**Panel (a), the dotted line.** This is a model metal, with thermodynamic data close to iron's, in equilibrium with 0.01 mol/L of dissolved M²⁺ at 25 °C. Two electrons pass per ion, so the potential falls by 29.6 mV whenever the *free* M²⁺ drops tenfold. A ligand L that binds the ion therefore pulls the line down, even though the total dissolved metal stays the same. How strongly does L bind? That strength, the stability constant $K=[\mathrm{ML}]/([\mathrm{M}][\mathrm{L}])$, is on neither axis, but you can get it with a ruler.

**Panel (a), blue circle at pH 5 and salmon square at pH 4.** Lay the ruler across these two: they sit at almost the same height. One solution has less ligand, the other more acid to protonate it. Protonated ligand doesn't bind the metal in this model, so what counts is how much L is left unprotonated. Now find the same pair in panel (b), just below $10^{-1}$ mol/L, where the two markers nearly cover each other.

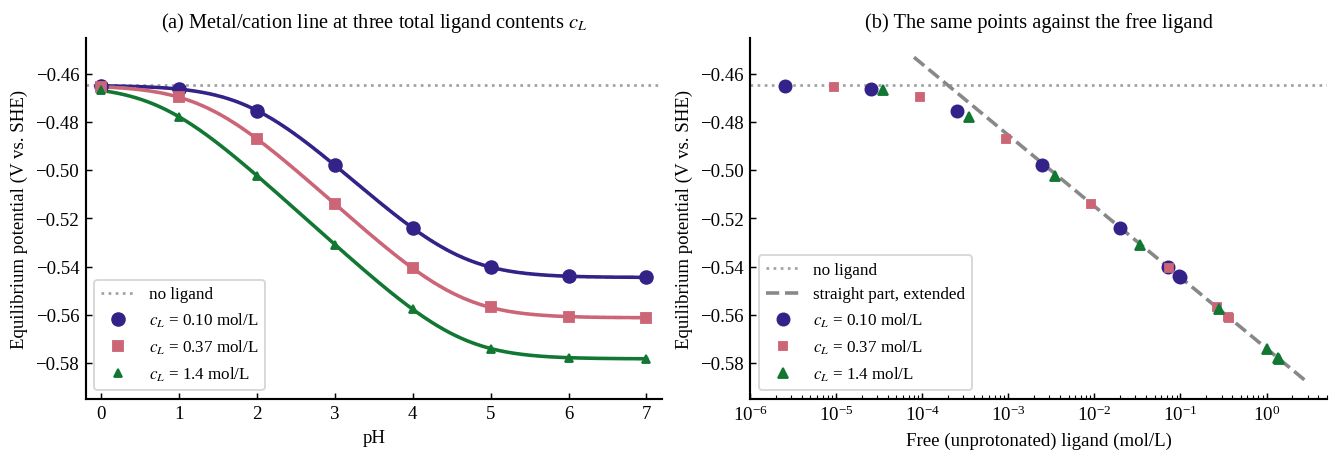

**Panel (b), the dashed line between $10^{-3}$ and $10^{0}$ mol/L.** Read the fall in potential over these three decades and divide by three. Compare your result with 29.6 mV. A complex with one ligand per ion gives one such step per decade of free ligand; a complex with two would give twice that. The slope tells you how many ligands are bound, but nothing yet about how tightly.

**Panel (b), where the dashed line meets the dotted one.** Here is the tightness. With one ligand per ion, the free metal is the total divided by $1+K[\mathrm{L}]$, so the potential lies below the dotted line by

$$\Delta E = 29.6\ \text{mV}\times\log_{10}(1+K[\mathrm{L}]).$$

The dashed line leaves out the 1. It reaches the dotted line where $K[\mathrm{L}]=1$. Drop straight down from the crossing, read the free ligand on the logarithmic axis, and take the reciprocal. That is $K$, in L/mol.

**Panel (b), just beneath that crossing.** The markers pass below the corner instead of through it. At $K[\mathrm{L}]=1$ the full formula gives $29.6\times\log_{10}2\approx 9$ mV, and exactly half of the metal is bound. So the crossing marks the half-way point of complexing, though the potential has barely moved. A voltage that follows a logarithm is slow to report the first half of the ions lost, and then gives every further factor of ten the same full step.

**Panel (a), green triangle at pH 7.** Use this one to check your $K$. The curve has gone flat because practically all the ligand is unprotonated, so $[\mathrm{L}]\approx 1.4$ mol/L. The triangle is at about −0.578 V and the dotted line at about −0.465 V, a gap of 113 mV:

$$\frac{113}{29.6}\approx 3.82,\qquad K\approx\frac{10^{3.82}}{1.4}\approx 5\times10^{3}\ \text{L/mol}.$$

The crossing should have given you about the same. If you misread the gap by 2 mV, $K$ changes by some 17%, so one significant figure is an honest answer.

**Panel (a), the flat end of the blue curve.** The calculation doesn't subtract the ligand held by the metal. This matters most here, where 0.01 mol/L of metal could tie up a tenth of the 0.10 mol/L of ligand. Losing that tenth would raise the plateau by little more than 1 mV, less than the height of a marker. With much less ligand than this, you'd have to count the bound part before reading off a $K$.

Timing: the run behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
